A WRONG ATTEMPT AT THE HALPERIN–LUBENSKY–MA FLOW

My first calculation, recorded here, is wrong, and so is the threshold it ends with.

I take N complex components ψ in d = 4 − ε dimensions, coupled to a vector field A, with weight exp(−H) and

H = ∫dᵈx [ |(∇ − ieA)ψ|² + r|ψ|² + (u/2)|ψ|⁴ + ¼Σᵢⱼ(∂ᵢAⱼ − ∂ⱼAᵢ)² + (∇·A)²/(2α) ].

The propagator of A is Dᵢⱼ = [δᵢⱼ − (1 − α)kᵢkⱼ/k²]/k², with α = 0 for Landau gauge and α = 1 for Feynman gauge. For a cutoff Λ I define g = e²/(8π²Λ^ε) and v = u/(8π²Λ^ε).

I work to one loop near r = 0, setting Λ = 1 inside loops. A bare ∫ means ∫d⁴k/(2π)⁴ over the shell exp(−dl) < k < 1, so ∫k⁻⁴ = dl/(8π²). One shell multiplies the gradient coefficients of ψ and of the transverse A by 1 + η dl and 1 + η_A dl. I cancel the cutoff-generated mass of A with a counterterm. After each rescaling I restore α to its chosen value, which is a change of gauge.

I start with the charge. At external momentum p, the ψ loop adds −Ne²∫(2k + p)ᵢ(2k + p)ⱼ/[k²(k + p)²] to the inverse propagator of A. The cosine c of the angle between k and p has the four-dimensional averages ⟨c²⟩ = 1/4 and ⟨c⁴⟩ = 1/8. The transverse p² coefficient is therefore −(4/3)Ng⟨(1 − c²)(4c² − 1)⟩dl = (Ng/3)dl. Gauge invariance preserves the combination ∇ − ieA, so

dg/dl = (ε − η_A)g,  with η_A = Ng/3.  (1)

The charged fixed point is g* = 3ε/N.

For the quartic coupling I expand about a uniform ρ = |ψ|² and write m² = r + uρ and M² = 2e²ρ. The amplitude mode has inverse propagator k² + r + 3uρ, another 2N − 2 modes of ψ have k² + m², and the three transverse modes of A have k² + M². The phase of ψ mixes with the longitudinal A, with determinant (k² + m²)(k²/α + M²) − k²M². Up to a constant, the shell adds to the potential

[dl/(16π²)] [ ln(1 + r + 3uρ) + (2N − 2)ln(1 + m²) + 3 ln(1 + M²) + ln(1 + m² + αM²m²) ].  (2)

Its ρ² term at r = 0, together with the rescaling, gives

dv/dl = (ε − 2η)v + 2αgv − (N + 4)v² − 6g².  (3)

I choose Feynman gauge. To save a diagram I borrow the Landau-gauge anomalous dimension, reasoning that a critical exponent cannot depend on the gauge:

η = −3g, hence η* = −9ε/N, in any gauge.  (4, wrong)

Equation (3) becomes dv/dl = (ε + 8g)v − (N + 4)v² − 6g². At g* it has two real zeros if

(N + 24)² − 216(N + 4) = N² − 168N − 288 > 0,

that is, for N > 169.70. This is my wrong answer.

THE SYMPTOM

I repeat the attempt with α left free. The coefficient of gv becomes 6 + 2α, and the condition reads

(N + 18 + 6α)² − 216(N + 4) > 0.

For N = 1 the left side is -719 at α = 0 and 289 at α = 3. One gauge gives no charged fixed point, while the other gives a stable one. For α = 3 the ratio y = v/g obeys dy/dl = −5g(y − 2/3)(y − 9/5), so a start with y > 2/3 flows to that fixed point and has a continuous transition. But the gauge-fixing term changes neither the singular part of the free energy nor the correlations of |ψ|², so it cannot decide the order of the transition. A term in α is missing.

THE FAULTY LINE

The fault is line (4). At the critical point in Landau gauge, η describes the decay ⟨ψ(R)·ψ*(0)⟩ ∝ R^(−(d − 2 + η)), and a gauge transformation changes the relative phase of the two fields. For α > 0 and d < 4, η is the field-rescaling exponent of the flow with α restored at each step.

The vector field in gauge α is the Landau-gauge field plus ∇χ, where χ is an independent Gaussian field with spectrum α/k⁴. The accompanying factor exp(ieχ) on ψ multiplies the correlation function by

exp[ −αe² ∫d⁴k (2π)⁻⁴ (1 − cos k·R)/k⁴ ],

with the integral taken over all k < Λ in d = 4. Each shell with kR ≫ 1 contributes exp(−αg dl), so at large R this factor is proportional to (ΛR)^(−αg). Thus the field-rescaling exponent η shifts by αg while |ψ|² is untouched. I had combined a vertex from one gauge with a field rescaling from another.

THE MENDED DERIVATION

The diagram I skipped is the self-energy −e²∫(2p + k)ᵢ(2p + k)ⱼDᵢⱼ(k)/(k + p)². Its transverse part has the p² coefficient −4g⟨1 − c²⟩dl = −3g dl. In the longitudinal part I use k² + 2p·k = (k + p)² − p², which turns the integrand into −αe²[(k + p)² − 2p² + O(p⁴)]/k⁴. Its p² coefficient is +αg dl. Hence

η = (α − 3)g,  (5)

in agreement with the shift just found. At g* this is −9ε/N in Landau gauge and −6ε/N in Feynman gauge. When I insert (5) in (3), α cancels:

dv/dl = (ε + 6g)v − (N + 4)v² − 6g².  (6)

At g* the zeros are

v± = ε(N + 18 ± √Δ)/[2N(N + 4)],  Δ = N² − 180N − 540.

They are real and distinct for N > 182.95, or n = 2N > 365.9 real components, and v₊ is the stable one. The term in rρ of (2) gives the correlation-length exponent through 1/ν = 2 − η + αg − (N + 1)v = 2 + 3g − (N + 1)v, evaluated at the fixed point. Here too α cancels.

The first equation in (1) rests on gauge invariance alone, so a fixed point with g ≠ 0 has η_A = 4 − d at every order. At tree level, with the running couplings and r < 0, the ordered state has ρ = −r/u, and the penetration depth λ and amplitude correlation length ξ obey λ⁻² = 2e²ρ and ξ⁻² = 2uρ. The ratio y = λ²/ξ² = v/g tends to a constant at the stable fixed point, so in this approximation λ ∝ ξ.

From (1) and (6),

dy/dl = −g[(N + 4)y² − by + 6],  b = 6 + N/3.  (7)

The bracket has discriminant Δ/9. For Δ < 0 it is positive for all y, and the flow runs away to negative v.

For the type I limit y → 0 at fixed N, I take as a premise that ψ is uniform and integrate out A alone, in Landau gauge. In d = 3, with M = 1/λ ≪ Λ, the two transverse modes add the free-energy density

k_BT ∫d³k (2π)⁻³ ln(1 + M²/k²) = k_BT [ ΛM²/(2π²) − M³/(6π) ].

The first term shifts r. The second is −k_BT/(6πλ³) = −k_BT w|ψ|³, with w = (2e²)^(3/2)/(6π). When the shifted r equals w²/(2u), the potential in H is (u/2)|ψ|²(|ψ| − w/u)², so |ψ| jumps from 0 to w/u. This first-order transition follows without any use of η.

THE SIZE OF THE ERROR IN A MODEL SMECTIC

My wrong threshold is too low by 7.2%. A nematic to smectic-A transition has N = 1, with ψ the amplitude of a density wave of wavenumber q₀ along z. That lies below both thresholds, so I measure the error by the length L at which v reaches zero.

I assume the isotropic coupling |(∇ − iq₀δn)ψ|² to the director tilt δn, a vanishing splay constant, and equal twist and bend constants K. The elastic energy density is then ½K(∇×δn)². This is the gauge model in d = 3 and in the gauge A_z = 0, with A = (K/k_BT)^(1/2)δn and e² = k_BTq₀²/K.

At T = 300 K I assume a layer spacing 2π/q₀ = 3 nm, K = 1.0 × 10⁻¹¹ J/m and Λ = 1 nm⁻¹. The results belong to this model, not to 8CB or any other compound. As a further premise I use the one-loop equations at ε = 1. Then e² = 1.82 nm⁻¹, and the initial coupling is g₀ = 0.0230.

With τ = ∫g dl, equation (7) carries y from y₀ to zero in the interval

τ₀ = (2/s)[ arctan((10y₀ − b)/s) + arctan(b/s) ],  s = √(120 − b²).

The mended flow has b = 19/3, and my Feynman-gauge attempt has b = 25/3. Equation (1) integrates to τ = 3 ln[1 + g₀(exp(l) − 1)/3], so

L = exp(l)/Λ = [ 1 + (3/g₀)(exp(τ₀/3) − 1) ]/Λ.

For three assumed starting ratios I find:

y₀ = 0.1: mended L = 1.77 nm, wrong L = 1.78 nm, excess 0.81%.

y₀ = 1: mended L = 11.2 nm, wrong L = 15.1 nm, excess 35%.

y₀ = 5: mended L = 21.8 nm, wrong L = 31.9 nm, excess 46%.

The spurious term 2gv in dv/dl is positive for v > 0 and delays the runaway. It lengthens L by less than one per cent for the type I start, and by more than a third for the largest starting ratio.

The mended and wrong lengths nearly coincide for small y₀, separate as y₀ approaches one, and level off at different heights for large y₀, with the wrong one always above. I plot both against the starting ratio for the model smectic, holding N = 1, ε = 1, g₀ = 0.0230 and Λ = 1 nm⁻¹ fixed.

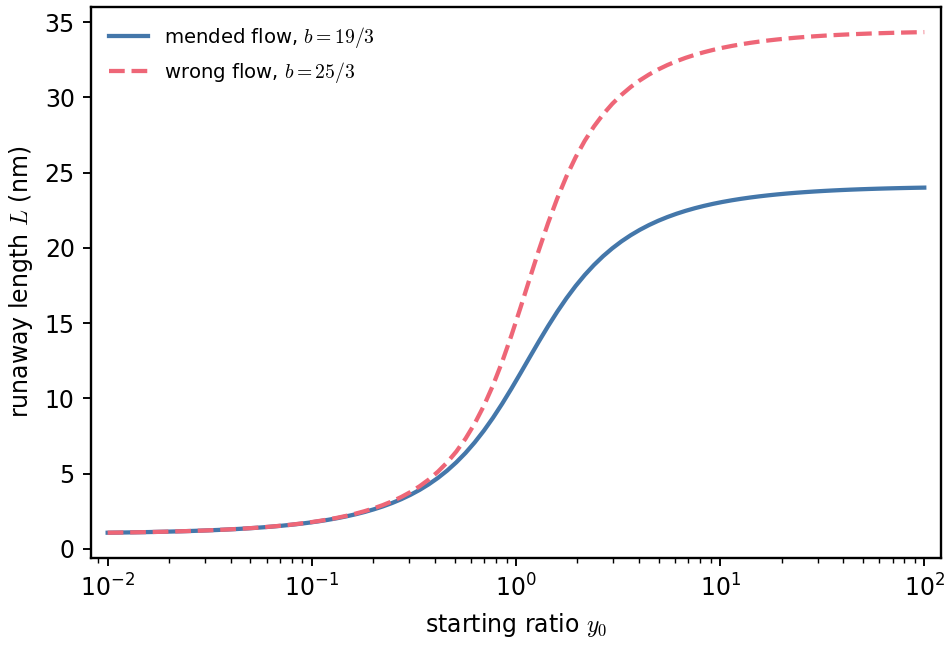

